# Exchange cutoffs in an insulating chain and in a metallic one

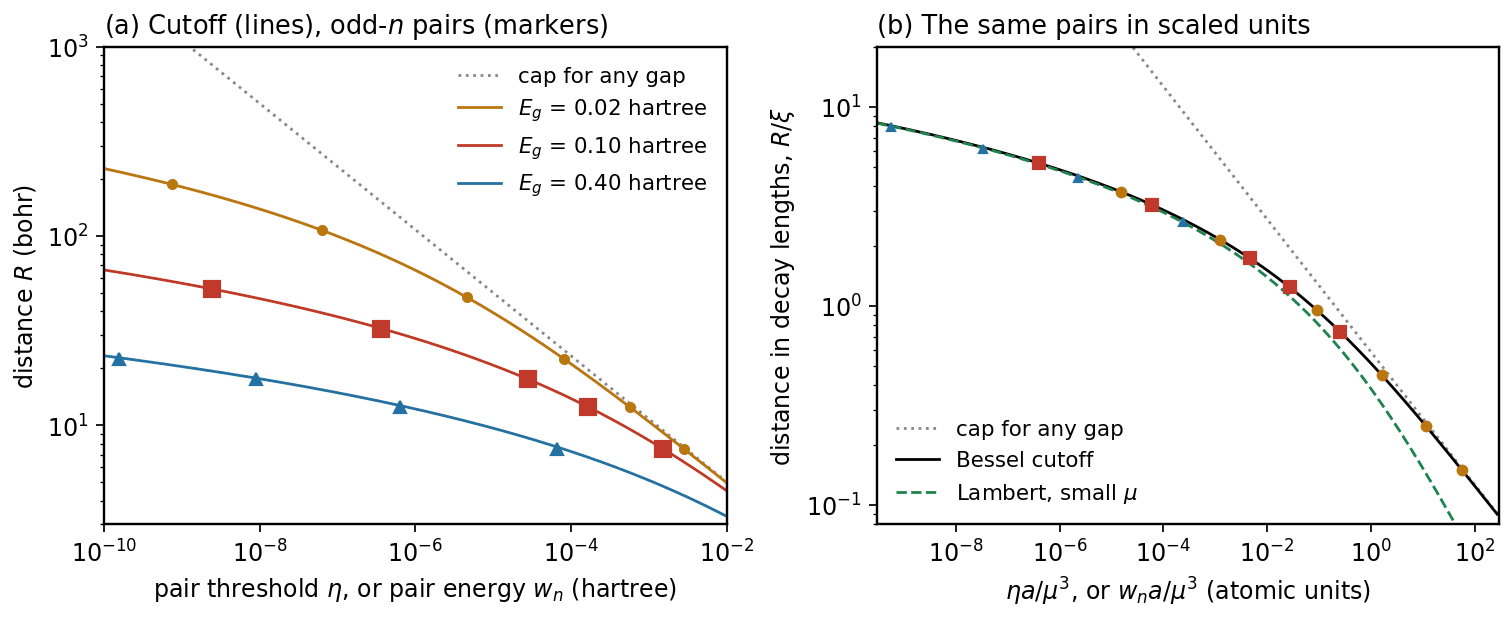

In a metallic chain, exchange between sites fades as a power of distance. In an insulating chain, an exponential eventually takes over. The same cutoff algorithm serves both: choose a pair threshold $\eta$, then find the distance $R$ beyond which every pair contributes less. What differs is the price of a tighter $\eta$.

The model is a half-filled two-band chain with fixed hopping (0.1 hartree), site spacing $a=2.5$ bohr and an adjustable gap $E_g$. Its orbitals are not readjusted to the exchange. The pair energy is the squared density-matrix element times $2/R$. With no gap, that element falls as $1/R$ at odd site separations and vanishes at even ones, so the surviving pairs follow $R^{-3}$. They lie on the dotted line in panel (a).

**Tightening the threshold.** Follow the dotted line from $\eta=10^{-5}$ to $10^{-8}$ hartree. The $R^{-3}$ law turns a thousandfold tighter threshold into a tenfold longer cutoff. Now make the same move on the blue line. Its decay length is $\xi=2.84$ bohr, and the added distance cannot exceed $(\xi/2)\ln 1000\approx9.8$ bohr. The metal multiplies its cutoff, while the insulator adds a limited length.

**Changing the gap.** A small gap does not by itself make the insulator's cutoff short. On the right of panel (a), the orange line nearly joins the dotted one: the threshold is reached before the exponential has had room to act. For this gap $\xi=50$ bohr. At that height on the orange line, go straight up to the dotted line, at about 70 bohr. The metallic rule would reach 40% too far. Repeat this on the red line at its own decay length, 10 bohr, and the proportion is the same.

Panel (b) shows why. It measures the guaranteed cutoff in decay lengths, $R/\xi$. With $\mu=a/\xi$, this ratio depends on gap and threshold only through $\eta a/\mu^3$, so the three solid lines become one. Multiplying by each chain's $\xi$ gives back its cutoff in bohr. Moving right means a looser threshold or a smaller gap. Whether a chain counts as metallic here therefore depends on the accuracy requested as well as on the material.

**Choosing the formula.** The green dashed line assumes that the exponential tail has already set in. It works well on the left. At the second orange marker from the right, compare its height with the marker's: this estimate would discard a pair that is still at threshold. The black line comes from an upper bound valid at every distance, so it remains safe in both regimes.

**What the threshold leaves out.** $\eta$ limits each pair, not their sum. At $\eta=10^{-6}$ hartree, the discarded pairs total about $1.2\,\eta$ per site for the 0.10-hartree gap, but about $10\,\eta$ for the metal. Equal thresholds do not buy equal total accuracy.